# Why do half the evaporator and half the condenser count in the capillary limit of a heat pipe?

## Question

I have a horizontal liquid-metal heat pipe with a steel wall and a uniform wick. It flattens a furnace zone at 900 K. Heat enters evenly over an evaporator of length 0.2 m and leaves evenly over a condenser of length 0.4 m. Between them lies an adiabatic section of 0.4 m.

For the largest heat flow that the wick can sustain I was given

$$
Q_{\max}=\frac{\rho_l h_{fg}KA_w}{\mu_l L_{\rm eff}}\left(\frac{2\sigma}{r_{\rm eff}}-\rho_l gL\sin\phi\right),\qquad L_{\rm eff}=L_a+\frac{L_e+L_c}{2}.
$$

When I compute the viscous power lost in the wick and divide it by the volume flow, I get a pressure with *thirds* of $L_e$ and $L_c$ in place of halves. Which length belongs in the limit? Can the formula be derived in two independent ways, and what does each way assume? What changes if the evaporator end is raised by 100 mm?

## Answer

The halves belong in the limit. The wick fails at the point of largest capillary pressure, which is the far end of the evaporator, and the pressure drop up to that point contains halves. The thirds belong to an average over the evaporator and condenser. Both statements are derived below.

### Conventions and common premises

Let $x$ run along the pipe from the closed condenser end, $x=0$, to the closed evaporator end, $x=L$, with $L=L_c+L_a+L_e$. The condenser comes first, then the adiabatic section, then the evaporator. The tilt $\phi$ is counted positive with the evaporator above the condenser, and $0\le\phi\le\pi/2$. A point at $x$ is then higher than the condenser end by $x\sin\phi$.

The premises are these:

1. The state is steady. Phase change carries all the heat, so the total circulating mass flow is $\dot M=Q/h_{fg}$, where $h_{fg}$ is the latent heat per mass.
2. Evaporation and condensation are uniform along their sections.
3. The vapour pressure $p_v$ is the same everywhere. Friction, inertia and weight of the vapour are left out.
4. The wick is full of liquid and has a constant cross-section $A_w$ (solid and pores together) and a constant permeability $K$. The liquid density $\rho_l$, viscosity $\mu_l$ and surface tension $\sigma$ are constant.
5. The flow is slow enough for Darcy's law and is treated as one-dimensional. Pressure differences across the pipe's section are left out.
6. The menisci in the wick surface can hold any capillary pressure $p_c=p_v-p_l$ between $0$ and $2\sigma/r_{\rm eff}$, where $p_l$ is the liquid pressure. This upper bound defines the effective pore radius $r_{\rm eff}$, which thereby includes pore shape and wetting.

One abbreviation serves both derivations:

$$
R=\frac{\mu_l}{\rho_l K A_w}.
$$

It is the viscous pressure drop per length and per mass flow.

### Derivation 1: local balances, integrated along the wick

**Mass balance.** Let $\dot m(x)$ be the liquid mass flow through the wick towards the evaporator. No liquid passes the closed ends, so $\dot m(0)=\dot m(L)=0$. Condensation adds $\dot M/L_c$ per length, and evaporation removes $\dot M/L_e$ per length. Hence

$$
\dot m(x)=
\begin{cases}
\dot M\,x/L_c, & 0\le x\le L_c,\\
\dot M, & L_c\le x\le L_c+L_a,\\
\dot M\,(L-x)/L_e, & L_c+L_a\le x\le L.
\end{cases}
$$

**Momentum balance.** The superficial velocity is $\dot m/(\rho_l A_w)$. Darcy's law with gravity reads

$$
\frac{\dot m}{\rho_l A_w}=-\frac{K}{\mu_l}\left(\frac{dp_l}{dx}+\rho_l g\sin\phi\right).
$$

Solve for the pressure gradient and use $p_c=p_v-p_l$ with constant $p_v$:

$$
\frac{dp_c}{dx}=R\,\dot m(x)+\rho_l g\sin\phi .
$$

Both terms on the right are non-negative. The capillary pressure therefore never falls on the way from the condenser end to the evaporator end, and its largest value is $p_c(L)$.

**Integration.** The viscous contributions of the three sections are

$$
\begin{aligned}
\text{condenser:}\quad & R\dot M\int_0^{L_c}\frac{x}{L_c}\,dx=\frac{R\dot M L_c}{2},\\
\text{adiabatic section:}\quad & R\dot M L_a,\\
\text{evaporator:}\quad & R\dot M\int_{L_c+L_a}^{L}\frac{L-x}{L_e}\,dx=\frac{R\dot M L_e}{2}.
\end{aligned}
$$

The halves are the areas of two triangles in the flow profile. Adding the hydrostatic part gives

$$
p_c(L)=p_c(0)+R\dot M\left(L_a+\frac{L_e+L_c}{2}\right)+\rho_l gL\sin\phi .
$$

**The limit.** The menisci require $p_c(0)\ge 0$ and $p_c(L)\le 2\sigma/r_{\rm eff}$. Therefore

$$
R\dot M L_{\rm eff}\le\frac{2\sigma}{r_{\rm eff}}-\rho_l gL\sin\phi .
$$

Equality is reached with a flat meniscus at the condenser end, $p_c(0)=0$, and the largest capillary pressure at the evaporator end. Since $p_c$ never falls in between, every other meniscus then also lies in its allowed range, so this flow satisfies all the premises. Insert $R$ and multiply $\dot M$ by $h_{fg}$:

$$
\boxed{Q_{\max}=\frac{\rho_l h_{fg}KA_w}{\mu_l L_{\rm eff}}\left(\frac{2\sigma}{r_{\rm eff}}-\rho_l gL\sin\phi\right)}
$$

This holds when the bracket is positive. Otherwise no positive heat flow meets the conditions.

### Derivation 2: a sum of elementary heat pipes

This route uses neither the flow profile nor a differential equation. It builds the pipe from pairs of points, each pair exchanging a small current.

**One pair.** Let liquid condense at the point $a$ and evaporate at the point $b>a$, with a small mass flow $d\dot m$. The wick carries this flow from $a$ to $b$ and is stagnant elsewhere. Darcy's law for a uniform flow through a wick of length $b-a$ gives the viscous drop $R\,d\dot m\,(b-a)$.

Between the condenser end and some point $x$, the part of the path that counts is the overlap of the intervals $[a,b]$ and $[0,x]$. Its length is

$$
\ell(x;a,b)=\min(b,x)-\min(a,x).
$$

As $x$ moves towards the evaporator end, the overlap can grow but cannot shrink. At $x=L$ it is the full distance $b-a$.

**All pairs.** A condenser element $da$ receives the fraction $da/L_c$ of the total flow. Assign its liquid evenly to the evaporator elements $db$:

$$
d\dot m=\dot M\,\frac{da}{L_c}\,\frac{db}{L_e}.
$$

Summed over $b$, this gives the required condensation $\dot M\,da/L_c$. Summed over $a$, it gives the required evaporation $\dot M\,db/L_e$. The pairs together thus have the sources and sinks of the real pipe.

They also have its flow. Two flows with the same sources and sinks differ by a flow without any. In one dimension such a difference is constant along $x$, and it is zero because the ends are closed. Darcy's law is linear, so the pressure drops of the pairs add.

**The total drop.** Every overlap is largest at $x=L$, so the total viscous drop is largest there too:

$$
\Delta p_{\rm visc}=R\dot M\int_0^{L_c}\frac{da}{L_c}\int_{L_c+L_a}^{L}\frac{db}{L_e}\,(b-a)
=R\dot M\left(\langle b\rangle-\langle a\rangle\right).
$$

The angle brackets denote averages over the evaporator and the condenser. For uniform distributions these averages are the midpoints:

$$
\langle b\rangle-\langle a\rangle=\left(L_c+L_a+\frac{L_e}{2}\right)-\frac{L_c}{2}=L_a+\frac{L_e+L_c}{2}=L_{\rm eff}.
$$

The effective length is the distance between the centre of the condenser and the centre of the evaporator.

**A closed pressure loop.** Start in the vapour at the condenser end and follow the pressure once round the pipe:

- Crossing the meniscus into the liquid changes the pressure by $-p_c(0)$.
- Following the wick to the evaporator end changes it by $-R\dot ML_{\rm eff}-\rho_l gL\sin\phi$.
- Crossing the meniscus into the vapour changes it by $+p_c(L)$.
- Returning through the vapour changes nothing, by premise 3.

The pressure returns to its starting value, so the changes sum to zero:

$$
p_c(L)-p_c(0)=R\dot ML_{\rm eff}+\rho_l gL\sin\phi .
$$

The left side is at most $2\sigma/r_{\rm eff}$, reached for $p_c(0)=0$ and $p_c(L)=2\sigma/r_{\rm eff}$. The viscous drop and the hydrostatic drop both grow or stay constant with $x$, so no other meniscus is overloaded. Solving for $\dot M$ and multiplying by $h_{fg}$ gives

$$
Q_{\max}=\frac{h_{fg}}{R L_{\rm eff}}\left(\frac{2\sigma}{r_{\rm eff}}-\rho_l gL\sin\phi\right),
$$

which is the boxed result once $R=\mu_l/(\rho_l K A_w)$ is inserted.

### Where the thirds come from

The viscous power lost per length is the viscous pressure gradient $R\dot m$ times the volume flow $\dot m/\rho_l$. The total is

$$
P=\frac{R}{\rho_l}\int_0^L\dot m^2\,dx=\frac{R\dot M^2}{\rho_l}\left(L_a+\frac{L_e+L_c}{3}\right),
$$

because the square of a linear ramp has the mean $1/3$. Division by the volume flow $\dot M/\rho_l$ gives your pressure.

Its meaning follows from the pressure profile. Take the horizontal pipe with $p_c(0)=0$. Integrating the flow profile gives

$$
\begin{aligned}
\text{condenser:}\quad & p_c=R\dot M\,\frac{x^2}{2L_c},\\
\text{evaporator:}\quad & p_c=R\dot M\left(L_{\rm eff}-\frac{(L-x)^2}{2L_e}\right).
\end{aligned}
$$

The average over the condenser is $R\dot ML_c/6$. The average over the evaporator is $R\dot M(L_{\rm eff}-L_e/6)$. Their difference is

$$
R\dot M\left(L_a+\frac{L_e+L_c}{2}-\frac{L_e+L_c}{6}\right)=R\dot M\left(L_a+\frac{L_e+L_c}{3}\right).
$$

So the power calculation yields the difference between two *average* pressures. The capillary limit is set by the most heavily loaded meniscus, and that requires the end-to-end difference with halves.

### What each route assumes

Both routes use the six common premises. They differ in where these enter.

**Derivation 1** needs the mass flow at every $x$. Uniform heating and cooling make the profile rise and fall linearly, which produces the two triangles. The uniform wick allows $R$ to be taken out of the integral. If $R$ varied along the pipe, the viscous drop would be $\int_0^L R(x)\,\dot m(x)\,dx$, and the same local balances would still apply. Linearity of Darcy's law enters in the momentum balance, where the viscous pressure gradient is proportional to $\dot m$. The integration does not require pressures of different flows to be added.

**Derivation 2** uses linearity to add the drops of many small currents. It needs the uniform wick from the start, since the drop of a pair is taken to depend on the distance $b-a$ alone. Uniform heating and cooling enter through the two averages. For other distributions of evaporation and condensation within their sections, weight the averages accordingly. The effective length is then

$$
L_{\rm eff}=\langle b\rangle-\langle a\rangle,
$$

the distance between the centroids of evaporation and condensation. The argument about the overlaps is unchanged, because every evaporating point still has a larger $x$ than every condensing point.

### Numbers for a model of your pipe

The following fluid and wick values are assumed, round parameters of a model liquid-metal pipe. The results are the model's.

| Assumed quantity | Value |
|---|---|
| liquid density $\rho_l$ | 800 kg/m³ |
| liquid viscosity $\mu_l$ | 2 × 10⁻⁴ Pa s |
| surface tension $\sigma$ | 0.15 N/m |
| latent heat $h_{fg}$ | 4 × 10⁶ J/kg |
| permeability $K$ | 100 µm² |
| wick cross-section $A_w$ | 100 mm² |
| effective pore radius $r_{\rm eff}$ | 50 µm |

With your section lengths, $L_{\rm eff}$ is 0.700 m. The largest capillary pressure is 6000 Pa. For the horizontal pipe, $\sin\phi=0$ and

$$
Q_{\max}=\frac{\rho_l h_{fg}KA_w}{\mu_l L_{\rm eff}}\,\frac{2\sigma}{r_{\rm eff}},
$$

which gives 1370 W, carried by a liquid flow of 0.343 g/s.

Raising the evaporator end by 100 mm makes $L\sin\phi$ equal to that height. With $g$ = 9.81 m/s², the hydrostatic term takes 785 Pa, and the limit falls to 1190 W. The limit reaches zero at a height difference of 765 mm. This is less than the pipe's length, so the model pipe reaches it before it stands upright.

The capillary pressure along the wick, with each pipe at its own limit and $p_c(0)=0$, is:

| Position | Horizontal, $p_c$ in Pa | Raised, $p_c$ in Pa |
|---|---|---|
| condenser end | 0 | 0 |
| end of the condenser section | 1710 | 1800 |
| start of the evaporator | 5140 | 5100 |
| evaporator end | 6000 | 6000 |

Using thirds for the horizontal pipe would predict 1600 W. At that heat flow the evaporator end would need a capillary pressure of 7000 Pa, which exceeds what the menisci of the model wick can hold.

At the heat flow predicted with thirds, the capillary pressure reaches $2\sigma/r_{\rm eff}$ already at the start of the evaporator and stays above it from there on, whereas with halves it reaches this bound only at the evaporator end. The curves show $p_c$ along the wick of the horizontal model pipe at these two heat flows, 1600 W and 1370 W, with $p_c(0)=0$ and the section lengths, fluid and wick values given above.

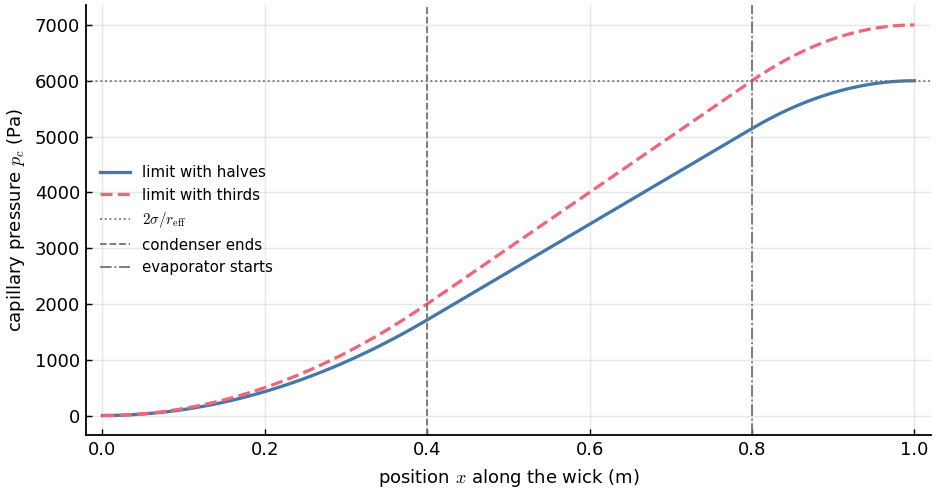

